# Interface stress in a multilayer from wafer curvature and diffraction

**Lecturer:** Tension counts as positive, for stresses and for forces. The in-plane state is equibiaxial: every in-plane direction carries the same stress. Curvature $\kappa$ is positive when the film side of the wafer is concave. Strains and slopes of the wafer are small, and we stay far from its edges.

## Problem 1: What does curvature measure?

A substrate of thickness $h_s$ and biaxial modulus $M_s$ carries a film of thickness $t\ll h_s$. Everything in the film together pulls with a force $F$ per unit width. Find $F$ from the curvature $\kappa$ of an initially flat, unstressed substrate.

### Solution

**Student:** The film is what is stressed, so I would expect the film's elastic constants in the answer.

**Lecturer:** Let the balance decide. Cut the wafer along a plane normal to its surface. No outside load acts, so the total force and the total moment on the cut vanish. Measure $z$ from the substrate's midplane towards the film. The strain in the bent substrate is
$$\varepsilon(z)=\varepsilon_0-\kappa z .$$
The minus sign makes the film side shorter when it is concave. Since $t\ll h_s$, the whole force $F$ acts at $z=h_s/2$. The force balance is
$$F+\int_{-h_s/2}^{h_s/2}M_s(\varepsilon_0-\kappa z)\,dz=F+M_sh_s\varepsilon_0=0 .$$

**Student:** That fixes $\varepsilon_0$, but it says nothing about $\kappa$.

**Lecturer:** The moment about the midplane does:
$$F\,\frac{h_s}{2}+\int_{-h_s/2}^{h_s/2}M_s(\varepsilon_0-\kappa z)z\,dz=F\,\frac{h_s}{2}-\frac{M_sh_s^3\kappa}{12}=0 .$$
Hence
$$F=\frac{M_sh_s^2\kappa}{6}.$$
This is Stoney's relation. The film enters through its total force, and its elastic constants have dropped out.

**Student:** My wafer was not flat before deposition. It also had a front surface, which had a surface stress of its own.

**Lecturer:** The balance is linear. Write it before and after deposition and subtract. A fixed initial shape cancels, and so does an unchanged back face. With $\Delta\kappa$ the change in curvature,
$$\frac{M_sh_s^2\,\Delta\kappa}{6}=F_{\rm after}-f_0 ,$$
where $f_0$ is the surface stress of the bare front face that the film has covered. From here on, $F$ means this difference. The curvature stress is defined as
$$\sigma_c=\frac{F}{t}.$$

**Student:** So $\sigma_c$ is the stress in the layers.

**Lecturer:** It is a force divided by a thickness. Whether the layers carry all of that force is the next question.

## Problem 2: What is the tension of one interface?

Layers A and B meet at an interface. Define its interface stress $f$ as a force per length, relate it to the interface energy $\gamma$, and decide whether $\gamma>0$ forces $f>0$.

### Solution

**Lecturer:** Let $\sigma(z)$ be the actual in-plane stress across the interface. Away from it, the stress settles to $\sigma_A$ on one side and $\sigma_B$ on the other. Let $\sigma_{\rm step}(z)$ keep these two values right up to a dividing plane. The interface stress is the excess
$$f=\int\left[\sigma(z)-\sigma_{\rm step}(z)\right]dz ,$$
taken across the interface region. Its unit is N/m.

**Student:** You can put the dividing plane anywhere, so you can make $f$ anything.

**Lecturer:** A convention removes that freedom. Each layer's thickness is its deposited amount per area divided by the atomic density in that layer. I also take the interface to have no excess volume, so the thicknesses $h_A$ and $h_B$ add up to the bilayer period $L$.

**Student:** N/m is the same as J/m². Is $f$ simply the interface energy?

**Lecturer:** Stretch a square of side $l_0$ to the side $l_0(1+e)$. Temperature is constant, the stress normal to the layers is zero, no atoms cross the interface, and the layers do not slip. Let $\gamma(e)$ be the excess free energy per current area, over the same amounts of A and B in uniformly strained layers. In a further strain $de$, the excess force on an edge is $f\,l_0(1+e)$. It moves through $l_0\,de$, and there are two directions:
$$2f\,l_0^2(1+e)\,de=d\left[\gamma\,l_0^2(1+e)^2\right].$$
Carrying out the derivative and dividing by $2l_0^2(1+e)\,de$ gives
$$f=\gamma+\frac{1+e}{2}\frac{d\gamma}{de}.$$
In the state from which $e$ is counted, $e=0$ and
$$f=\gamma+\frac12\frac{d\gamma}{de}.$$

**Student:** I know the Shuttleworth relation without the one half.

**Lecturer:** The half belongs to the strain variable. Here $e$ stretches both directions, so the relative change of area is $2\,de$. With the relative area change $da=2\,de$ as variable, the same equation reads $f=\gamma+d\gamma/da$.

**Student:** Still, creating an interface costs energy. It ought to pull inwards like a soap film.

**Lecturer:** Take a model interface with an assumed energy of 0.5 J/m² and an assumed derivative $d\gamma/de$ of −3 J/m². Then $f$ is −1 N/m. The energy is positive and the interface pushes outwards. The sign of $\gamma$ therefore does not fix the sign of $f$: stretching can lower the energy per area faster than it adds area.

## Problem 3: How many interfaces per thickness?

A film has $N$ periods A/B of length $L$, so $t=NL$. Layer A lies on the substrate and layer B ends at the free surface. Relate $\sigma_c$ to the layer stresses and to the interface stresses.

### Solution

**Student:** A period has two layers and each layer has two interfaces. That makes four interfaces per period.

**Lecturer:** Each interface inside the stack belongs to two layers, so your count takes it twice. Follow the stack upwards. There are $N$ interfaces with B grown on A, and $N-1$ with A grown on B. Call their interface stresses $f_1$ and $f_2$. Nothing requires these to be equal, so use the mean
$$f=\frac{f_1+f_2}{2}.$$
The sum over the interior interfaces is
$$Nf_1+(N-1)f_2=2Nf-f_2 .$$

**Student:** And the two ends of the stack?

**Lecturer:** They add the film/substrate interface, $f_{\rm sub}$, and the free surface, $f_{\rm top}$. Problem 1 subtracts $f_0$. Collect what does not grow with $N$ in one end term:
$$\varphi=f_{\rm sub}+f_{\rm top}-f_0-f_2 .$$
The layers contribute $N(h_A\sigma_A+h_B\sigma_B)=NL\langle\sigma\rangle$, with the volume average
$$\langle\sigma\rangle=\frac{h_A\sigma_A+h_B\sigma_B}{L}.$$
The total force is then
$$F=NL\langle\sigma\rangle+2Nf+\varphi .$$
Division by $t=NL$ gives
$$\sigma_c=\langle\sigma\rangle+\frac{2f}{L}+\frac{\varphi}{NL}.$$

**Student:** Then I grow a thicker film and the interface effect goes away.

**Lecturer:** The end term goes away, because it is divided by $NL$. The interface term has $L$ alone in the denominator: more periods bring more thickness and more interfaces in the same proportion. For $|\varphi|\ll 2N|f|$,
$$\boxed{\;\sigma_c-\langle\sigma\rangle=\frac{2f}{L}\;}$$

**Student:** "Many periods" and "thin film" pull in opposite directions.

**Lecturer:** They are two separate conditions. The end term asks for a large $N$. Stoney's relation asks for $NL\ll h_s$. Choose $N$ large enough for the first. A substrate much thicker than the resulting $NL$ then satisfies the second.

**Student:** And can I get $f_1$ and $f_2$ separately from the difference?

**Lecturer:** No. Raise $f_1$ by some amount and lower $f_2$ by the same amount. The mean $f$ stays, and so does the boxed difference.

## Problem 4: How does diffraction give the layer stress?

The layers are cubic crystals with a [111] axis along the film normal. Diffraction measures the lattice strain $\varepsilon_\psi$ along directions tilted by $\psi$ from the normal. Find the layer stress $\sigma$ from the slope $s=d\varepsilon_\psi/d(\sin^2\psi)$.

### Solution

**Student:** Three elastic constants and a tilted crystal. Surely this ends in a long formula.

**Lecturer:** Write the stress in the cube axes. With the normal $\mathbf n=(1,1,1)/\sqrt3$, an equibiaxial stress in the plane is
$$\sigma_{ij}=\sigma(\delta_{ij}-n_in_j).$$
Each diagonal element is $2\sigma/3$, and each off-diagonal element is $-\sigma/3$. Hooke's law for a cubic crystal treats the two kinds separately. The three diagonal strains are equal, so
$$\frac{2\sigma}{3}=(C_{11}+2C_{12})\,a,\qquad -\frac{\sigma}{3}=2C_{44}\,b ,$$
where $a$ is each diagonal strain and $b$ each off-diagonal tensor strain.

**Student:** Diffraction does not look along the cube axes, though.

**Lecturer:** Take a unit vector $\mathbf m$ along the measured direction. The strain along it is
$$\varepsilon_\psi=a+b\left[(m_1+m_2+m_3)^2-1\right].$$
Since $m_1+m_2+m_3=\sqrt3\,\mathbf m\cdot\mathbf n=\sqrt3\cos\psi$,
$$\varepsilon_\psi=a+b(3\cos^2\psi-1)=a+2b-3b\sin^2\psi .$$
With $b=-\sigma/(6C_{44})$ the slope is $\sigma/(2C_{44})$, and so
$$\sigma=2C_{44}\,s .$$

**Student:** Where did $C_{11}$ and $C_{12}$ go?

**Lecturer:** Into $a$, which shifts the whole line and leaves its slope alone. The azimuth has dropped out as well, so grains rotated about the normal share one line.

**Student:** I still need the lattice parameter of the unstressed layer. In a thin layer I do not know it.

**Lecturer:** The slope of the measured lattice parameter is divided by the unstressed one. If your value is too large by the factor $1+\delta$, the slope is divided by $1+\delta$, and the stress changes by that same factor. An error of one part in a hundred in the reference then costs about one part in a hundred of the stress. In the strain itself, the same error would appear as an added strain of about one part in a hundred.

**Student:** And the atoms next to an interface? They diffract too.

**Lecturer:** The model gives each layer one uniform lattice strain and bulk elastic constants up to its dividing planes. That product is the layer stress. Any excess force at an interface between A and B belongs to the stress of that interface, by the definition in Problem 2.

## Problem 5: What could imitate an interface stress?

Solve for $f$. Then find how the inferred $f$ responds to (a) the end term, (b) a wrong split of the period into A and B, and (c) wrong elastic constants of the layers.

### Solution

**Lecturer:** The full balance of Problem 3 gives
$$f=\frac L2\left(\sigma_c-\langle\sigma\rangle\right)-\frac{\varphi}{2N}.$$
That settles (a): leaving out the end term makes the inferred $f$ too large by $\varphi/(2N)$.

**Student:** For (b), suppose A is really thicker by $2\delta$ and B thinner by $2\delta$. The period is unchanged, so nothing should happen.

**Lecturer:** The period is unchanged, but the average is not. $L\langle\sigma\rangle$ rises by $2\delta(\sigma_A-\sigma_B)$. With $\sigma_c$ and both layer stresses held, $f$ changes by
$$\Delta f=-\delta(\sigma_A-\sigma_B).$$
The shift vanishes when the two layer stresses are equal. It grows with their contrast.

**Student:** For (c), I say your moduli are wrong and $f$ is zero.

**Lecturer:** Then state by how much they are wrong. Multiply both layer moduli by a common factor $q$. This turns $\langle\sigma\rangle$ into $q\langle\sigma\rangle$, and $f=0$ without an end term requires
$$q=\frac{\sigma_c}{\langle\sigma\rangle}.$$
If the two stresses have opposite signs, $q$ is negative. A stable cubic crystal has $C_{44}>0$, so no common factor can then rescue your claim.

**Student:** I could change the modulus of A alone.

**Lecturer:** With a factor $p$ on A and none on B, $f=0$ requires
$$p=\frac{L\sigma_c-h_B\sigma_B}{h_A\sigma_A}.$$
We shall put numbers to both objections.

## Problem 6: An Au/Ni multilayer of 3 nm period

A [111]-textured Au/Ni multilayer lies on a model substrate. The readings below are set for this exercise, and the substrate's modulus is assumed. Gold is layer A and nickel is layer B.

| Quantity | Value |
|---|---|
| Gold thickness per period | 1.5 nm |
| Nickel thickness per period | 1.5 nm |
| Number of periods $N$ | 100 |
| Substrate thickness $h_s$ | 500 µm |
| Substrate biaxial modulus $M_s$, assumed | 180 GPa |
| Change in curvature $\Delta\kappa$ | −0.012 m⁻¹ |
| Slope $s$ in gold | −0.006 |
| Slope $s$ in nickel | 0.006 |
| $C_{44}$ of gold | 42 GPa |
| $C_{44}$ of nickel | 124.2 GPa |

The elastic constants are compiled room-temperature values of the bulk metals (Blaschke). Find the mean interface stress $f$ and test it against the objections of Problem 5.

### Solution

**Lecturer:** Start with the wafer. Stoney's relation gives $F$ = −90 N/m. The film is 300 nm thick, which is 6.00 × 10⁻⁴ of the substrate thickness. The curvature stress is
$\sigma_c$ = −300 MPa.

**Student:** Compression. So the layers are compressed on average.

**Lecturer:** Ask the layers. From $\sigma=2C_{44}s$, gold carries −504 MPa and nickel carries 1490 MPa. Weighted by thickness,
$\langle\sigma\rangle$ = 493 MPa.

**Student:** That is tension. One of the two measurements must be wrong.

**Lecturer:** They measure different forces. Curvature takes the whole cut, and diffraction takes the layers. Their difference, $\sigma_c-\langle\sigma\rangle$, is −793 MPa. Multiply by half the period:

$f=\dfrac L2(\sigma_c-\langle\sigma\rangle)$ = **−1.19 N/m**.

The interfaces push outwards. The curvature stress "exceeds" the layer average by a negative amount, and the boxed relation carries that sign by itself.

At what period would the curvature stress change sign? The plot shows $\sigma_c=\langle\sigma\rangle+2f/L$ against $L$, with $f$ held at −1.19 N/m, $\langle\sigma\rangle$ held at 493 MPa and the end term left out. The curve passes from compression to tension at $L$ = 4.82 nm and approaches the layer average from below as the period grows.

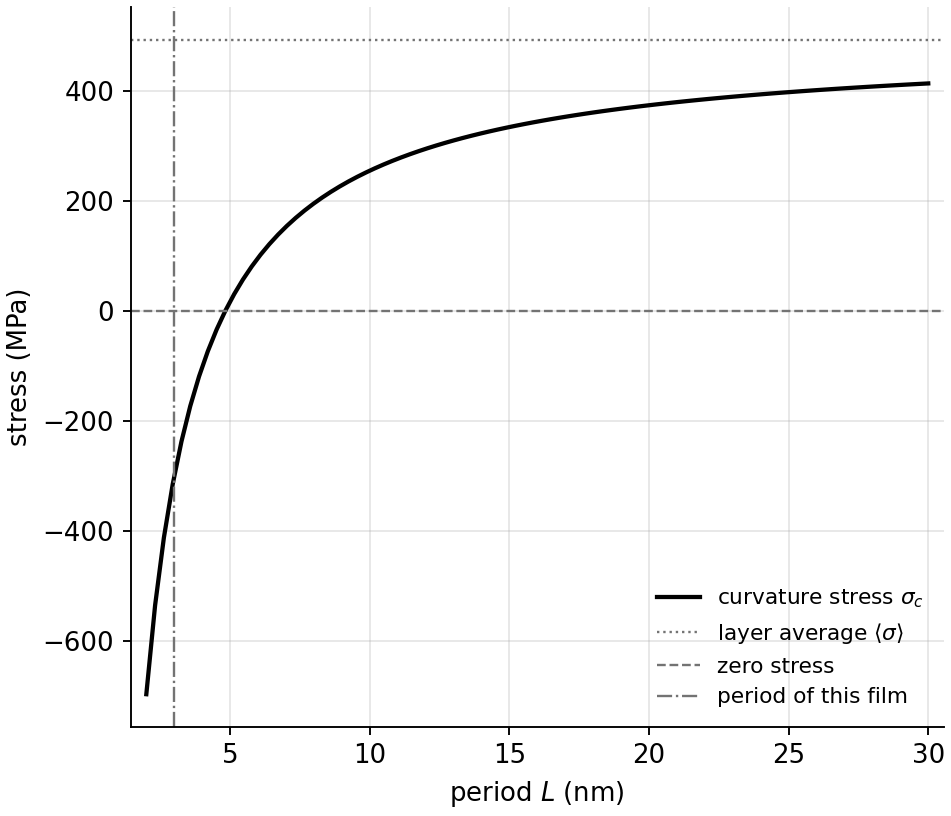

**Student:** Show me that the wafer notices.

**Lecturer:** Add up the forces per width, with the end term left out:

| Contribution | Force per width (N/m) |
|---|---|
| Layers, $NL\langle\sigma\rangle$ | 148 |
| Interfaces, $2Nf$ | −238 |
| Sum, $F$ | −90 |

Layers alone would give a curvature change of 0.0197 m⁻¹, with the film side turning concave. The reading has the opposite sign.

**Student:** You left out the ends of the stack.

**Lecturer:** Assume an end term $\varphi$ of 5 N/m. The correction $-\varphi/(2N)$ is −0.0250 N/m, which is 2.1 % of the magnitude of $f$.

**Student:** And if the thicknesses are off?

**Lecturer:** Assume $\delta$ = 0.1 nm, so that gold gains twice this thickness per period and nickel loses it. Then $f$ shifts by 0.199 N/m and becomes −0.990 N/m. The size changes and the sign stays.

**Student:** My last hope is the moduli. Layers this thin need not have bulk constants.

**Lecturer:** A common factor would have to be $q$ = −0.608. It is negative, so it is excluded. With nickel kept at its bulk value, the $C_{44}$ of gold would have to be multiplied by $p$ = 4.15 before $f$ vanished.

**Student:** So the value of $f$ rests on the moduli, but to erase it through gold alone, with nickel at its bulk value, I must multiply the $C_{44}$ of gold by 4.15.

**Lecturer:** Yes, for these readings and this assumed substrate. Under the same premises, the gap between the two stresses is $2f/L$, and here it corresponds to a mean interface stress of −1.19 N/m.